# Which run settles it?

A plasma edge swings back and forth and reflects the electrons that reach it, like a hard wall. In this collisionless model with uniform ions, the bulk electrons are given an adjustable drift $u_b=\alpha u$, where $u$ is the edge velocity and a uniform bulk field drives the drift. Each loop's area is a work per unit area and period: solid for displacement in the laboratory, dashed for displacement relative to the bulk.

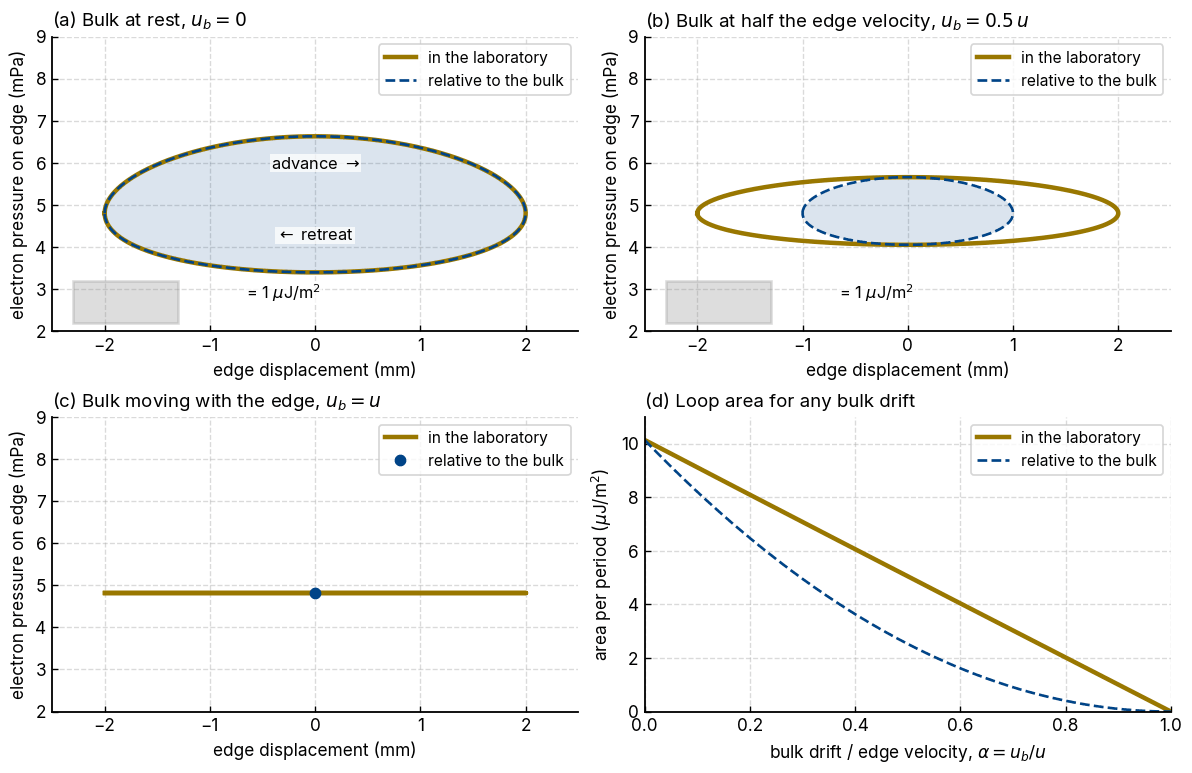

## Question

Two explanations compete:

- **Edge only:** electrons keep all the work the edge does on them in the laboratory (solid area).
- **Edge and field:** the bulk field takes part of it back, so they keep only the dashed area.

You plan to follow electron trajectories through the edge region. To exclude drift energy, you compare each electron's kinetic energy before and after its encounter at moments when the bulk drift is zero. The summed gain per period will be uncertain by ±1 µJ/m². Which single run can tell the explanations apart?

**A.** $\alpha=0$, recording the summed energy gain  
**B.** $\alpha=0.5$, recording the summed energy gain  
**C.** $\alpha=0.5$, recording the highest pressure on the edge  
**D.** $\alpha=0.9$, recording the summed energy gain

## Answer: B

Compare the loops in panel (b). They span the same pressures, but the dashed one is half as wide, so it encloses half the area. Now find the vertical distance between the curves in panel (d) at $\alpha=0.5$. It exceeds 2 µJ/m², so the two predictions stay separate even with ±1 µJ/m² around each.

The run should land on the dashed curve. The field changes every electron's velocity together with the drift, so a reflected electron keeps only what it gained relative to the bulk. That gain loses one factor of about $1-\alpha$ through the smaller pressure swing and another through the shorter relative stroke.

**Why not A?** The signal is largest here, but the bulk is at rest and the two displacements are identical. Both explanations predict the same gain.

**Why not C?** Look at the tops of the two loops in panel (b). The explanations disagree about the energy kept, not about the pressure.

**Why not D?** The predictions differ by a factor of $1/(1-0.9)=10$, which sounds decisive. Yet both are small, and the gap between them is only about 0.9 µJ/m². With an absolute uncertainty, the difference counts, not the ratio.

The drift in run B is a diagnostic setting. With uniform ions, current continuity demands $\alpha=1$, and panel (c) shows what then remains of the loops.